# Solution key: width of diffusive recovery on a logarithmic time axis

**Problem.** A pMOSFET is stressed for a time $t_s$. Hydrogen released at the channel interface diffuses into the gate stack and leaves interface traps behind. After the stress, the hydrogen diffuses back and is absorbed at the interface. Find the fraction $r$ of the damage that remains after a recovery time $t_r$, and show that recovery between two fixed fractions spans a bounded number of decades that does not depend on the diffusion coefficient.

## Premises and conventions

1. The gate stack is represented by the half-space $z>0$, with the interface at $z=0$. The mobile hydrogen has concentration $C(z,t)$ and moves by one-dimensional diffusion, without drift and without trapping in the stack.
2. The diffusion coefficient is uniform in space. It has the constant value $D_s$ during stress and the constant value $D_r$ during recovery. The case $D_s=D_r=D$ is included.
3. Before the stress there is no mobile hydrogen and there are no interface traps.
4. During the stress the concentration at the interface is held at the constant value $C_0$.
5. During recovery the interface absorbs fully: $C=0$ at $z=0$, and each absorbed atom passivates one trap.
6. Each hydrogen atom in the stack corresponds to one interface trap. The magnitude of the threshold shift is proportional to the areal trap density, with a fixed factor.

Time $t$ runs from the start of the stress, and $t_r$ runs from its end. The complementary error function is

$$\operatorname{erfc}\eta=\frac{2}{\sqrt\pi}\int_\eta^\infty e^{-u^2}\,du .$$

One theorem is used: a bounded solution of the diffusion equation on the half-line is unique when its initial values for $z>0$ and its boundary values for later times are prescribed. A bounded function that satisfies the equation and these conditions is therefore the solution.

## (a) Profile at the end of stress

The conditions are $C(z,0)=0$ for $z>0$ and $C(0,t)=C_0$ for $t>0$. Try

$$C=C_0 f(\eta),\qquad \eta=\frac{z}{2\sqrt{D_s t}} .$$

The chain rule gives

$$\frac{\partial C}{\partial t}=-\frac{C_0\,\eta}{2t}f'(\eta),\qquad
D_s\frac{\partial^2 C}{\partial z^2}=\frac{C_0}{4t}f''(\eta).$$

Equating the two sides leaves the ordinary differential equation

$$f''=-2\eta f' .$$

Its first integral is $f'=A e^{-\eta^2}$. The boundary condition requires $f(0)=1$. The initial condition requires $f(\infty)=0$, because $\eta\to\infty$ when $t\to0$ at fixed $z>0$. Hence

$$-1=\int_0^\infty f'\,d\eta=\frac{A\sqrt\pi}{2},\qquad A=-\frac{2}{\sqrt\pi},$$

and $f=\operatorname{erfc}\eta$. This function is bounded and meets all conditions, so at the end of stress

$$C(z,t_s)=C_0\operatorname{erfc}\!\left(\frac{z}{2\sqrt{D_s t_s}}\right).$$

## (b) Amount stored during stress

Let $M$ be the number of hydrogen atoms in the stack per unit interface area. By premise 6 it equals the areal trap density. First evaluate the integral of the complementary error function by exchanging the order of integration:

$$\int_0^\infty\operatorname{erfc}\eta\,d\eta
=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2}\left(\int_0^u d\eta\right)du
=\frac{2}{\sqrt\pi}\int_0^\infty u\,e^{-u^2}du=\frac{1}{\sqrt\pi}.$$

The exchange is justified because the integrand is non-negative. For any length $\ell>0$, the substitution $z=2\ell\eta$ then gives

$$\int_0^\infty\operatorname{erfc}\!\left(\frac{z}{2\ell}\right)dz=\frac{2\ell}{\sqrt\pi}. \tag{1}$$

With $\ell=\sqrt{D_s t_s}$, the amount at the end of stress is

$$M(0)=\frac{2C_0}{\sqrt\pi}\sqrt{D_s t_s},$$

where the argument of $M$ denotes the recovery time.

## (c) Profile during recovery

The initial profile is now the result of part (a), and the boundary value is zero. Consider

$$C=C_0\left[\operatorname{erfc}\!\left(\frac{z}{2\sqrt{D_s t_s+D_r t_r}}\right)-\operatorname{erfc}\!\left(\frac{z}{2\sqrt{D_r t_r}}\right)\right]. \tag{2}$$

It satisfies every requirement:

- **Diffusion equation.** By part (a), $\operatorname{erfc}(z/2\sqrt{\theta})$ satisfies $\partial C/\partial\theta=\partial^2C/\partial z^2$. In both terms of (2), $\theta$ grows at the rate $D_r$ with $t_r$. Each term therefore satisfies $\partial C/\partial t_r=D_r\,\partial^2C/\partial z^2$, and so does their difference, because the equation is linear.
- **Initial profile.** For fixed $z>0$ and $t_r\to0$, the second term vanishes and the first becomes the profile of part (a).
- **Absorbing interface.** At $z=0$ both terms equal $C_0$, so their difference is zero.
- **Boundedness.** Both complementary error functions lie between 0 and 1.

By the uniqueness theorem, (2) is the recovery profile. It is also non-negative: the first argument is the smaller one, and $\operatorname{erfc}$ decreases.

## (d) Remaining fraction

Apply (1) to each term of (2):

$$M(t_r)=\frac{2C_0}{\sqrt\pi}\left[\sqrt{D_s t_s+D_r t_r}-\sqrt{D_r t_r}\right].$$

This agrees with the flux into the interface. Since the slope of $\operatorname{erfc}(z/2\ell)$ at $z=0$ is $-1/(\sqrt\pi\,\ell)$, equation (2) gives

$$D_r\left.\frac{\partial C}{\partial z}\right|_{z=0}
=\frac{C_0D_r}{\sqrt\pi}\left[\frac{1}{\sqrt{D_r t_r}}-\frac{1}{\sqrt{D_s t_s+D_r t_r}}\right]
=-\frac{dM}{dt_r}.$$

The atoms missing from the stack are thus those absorbed at the interface.

Divide $M(t_r)$ by $M(0)$ and define the scaled recovery time

$$y=\frac{D_r t_r}{D_s t_s}.$$

The remaining fraction of hydrogen, of traps and of threshold shift is

$$\boxed{\,r=\sqrt{1+y}-\sqrt{y}\,} \tag{3}$$

For equal diffusion coefficients, $y=x=t_r/t_s$. Then $D$ cancels from the whole recovery curve, and $r=\sqrt{1+x}-\sqrt{x}$.

## (e) Recovery time for a chosen fraction

Multiplying (3) by $\sqrt{1+y}+\sqrt y$ gives $r(\sqrt{1+y}+\sqrt y)=1$. Therefore

$$\sqrt{1+y}+\sqrt y=\frac1r,\qquad \sqrt{1+y}-\sqrt y=r.$$

Half the difference and half the sum of these equations are

$$\sqrt y=\frac{1-r^2}{2r},\qquad \sqrt{1+y}=\frac{1+r^2}{2r}. \tag{4}$$

Squaring the first relation gives

$$y(r)=\frac{(1-r^2)^2}{4r^2},\qquad 0<r<1. \tag{5}$$

## (f) Width in decades

Let recovery proceed from a remaining fraction $a$ to a smaller fraction $b$, with $0<b<a<1$. The width is $W=\log_{10}(t_b/t_a)$, where $t_a$ and $t_b$ are the corresponding recovery times. Since $t_r=y\,D_s t_s/D_r$, the factor $D_s t_s/D_r$ cancels from the ratio:

$$\boxed{\,W=\log_{10}\frac{y(b)}{y(a)}=2\log_{10}\frac{a(1-b^2)}{b(1-a^2)}\,} \tag{6}$$

The width contains neither $C_0$, $t_s$, $D_s$ nor $D_r$. A change of $D_r/D_s$ shifts the curve along the logarithmic time axis without stretching it.

**Upper bound.** Factor $1-a^2=(1-a)(1+a)$. Because $a<1$, we have $a/(1+a)<1/2$. Also $1-b^2<1$. Equation (6) then yields

$$W<2\log_{10}\frac{1}{2b(1-a)}. \tag{7}$$

**Lower bound.** Let $L=\log_{10}t_r$. Differentiating (3) gives

$$\frac{dr}{dy}=\frac12\left(\frac{1}{\sqrt{1+y}}-\frac{1}{\sqrt y}\right)=-\frac{r}{2\sqrt{y(1+y)}} .$$

Since $y$ is proportional to $t_r$, $dr/dL=(\ln10)\,y\,dr/dy$. Equation (4) gives $\sqrt{y/(1+y)}=(1-r^2)/(1+r^2)$, so

$$-\frac{dr}{dL}=\frac{\ln10}{2}\,g(r),\qquad g(r)=\frac{r(1-r^2)}{1+r^2}.$$

The derivative of $g$ is

$$g'(r)=\frac{1-4r^2-r^4}{(1+r^2)^2}.$$

Its numerator decreases with $r^2$ and changes sign from positive to negative at $r^2=\sqrt5-2$, which is the maximum of $g$. At that point

$$\frac{1-r^2}{1+r^2}=\frac{3-\sqrt5}{\sqrt5-1}=\frac{\sqrt5-1}{2}.$$

The greatest recovery per decade is therefore

$$G=\frac{\ln10}{2}\cdot\frac{\sqrt5-1}{2}\,\sqrt{\sqrt5-2}. \tag{8}$$

By the mean value theorem, a fall of $a-b$ needs at least $(a-b)/G$ decades. Together with (7),

$$\frac{a-b}{G}\le W<2\log_{10}\frac{1}{2b(1-a)}.$$

The width is thus bounded on both sides once $a$ and $b$ are fixed. A recovery curve normalised to its value at the end of stress contradicts at least one premise if its width between $a$ and $b$ differs from (6).

## (g) Numerical illustration: HfO₂ pMOSFET after a short stress

Consider a model pMOSFET with an HfO₂ gate stack that obeys the premises above. The stress lasts 1 s, and the threshold shift at its end has an assumed magnitude of 50 mV. Two cases are compared: equal diffusion coefficients, and an assumed ratio $D_r/D_s=$ 0.01. The recovery times follow from (5) and $t_r=y\,t_sD_s/D_r$.

| Remaining fraction $r$ | Remaining shift (mV) | $t_r$ for $D_r=D_s$ (s) | $t_r$ for the assumed ratio (s) |
|---|---|---|---|
| 0.9 | 45 | 0.0111 | 1.11 |
| 0.5 | 25 | 0.562 | 56.2 |
| 0.1 | 5 | 24.5 | 2450 |

For the equal-coefficient case, the ratio of the last time to the first is 2200. Its logarithm gives

$$W=\log_{10}(t_b/t_a)=$$ 

3.34 decades. The second case gives 3.34 decades: all its times are multiplied by the same factor, so the width is unchanged.

Part (f) showed that a change of $D_r/D_s$ shifts the recovery curve along the logarithmic time axis without stretching it; the figure illustrates this with $r$ from (3) against $t_r$, for equal diffusion coefficients and for $D_r/D_s=$ 0.01, both with $t_s=$ 1 s. The curve for the smaller ratio lies at longer times but has the same shape, and both take the same horizontal distance to fall from the line at 0.9 to the line at 0.1.

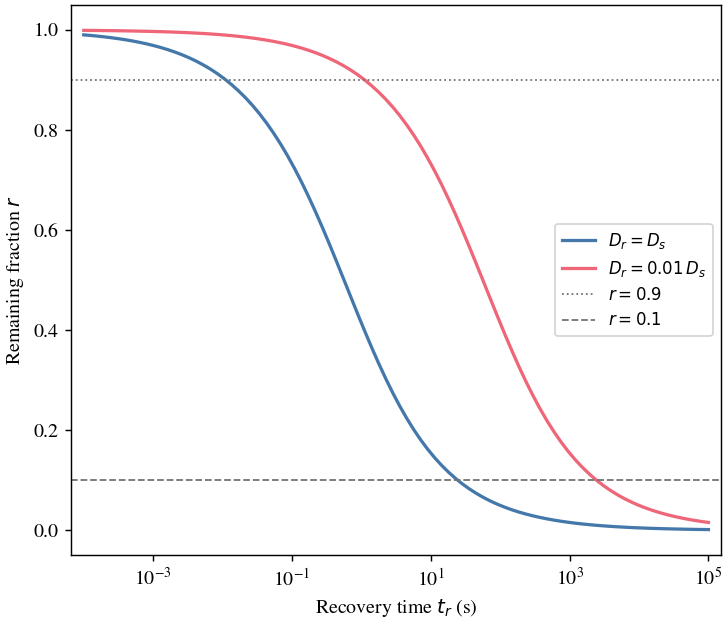

The greatest recovery rate from (8) is 0.346 of the initial shift per decade, or 17.3 mV per decade in this model. The lower and upper bounds on the width are 2.31 and 3.40 decades, and the calculated width lies between them.

**Final answer.** Under the stated premises, $r=\sqrt{1+x}-\sqrt{x}$ for equal diffusion coefficients, with $x=t_r/t_s$. Recovery from a remaining fraction of 0.9 to 0.1 spans 3.34 decades for every positive value of $D$.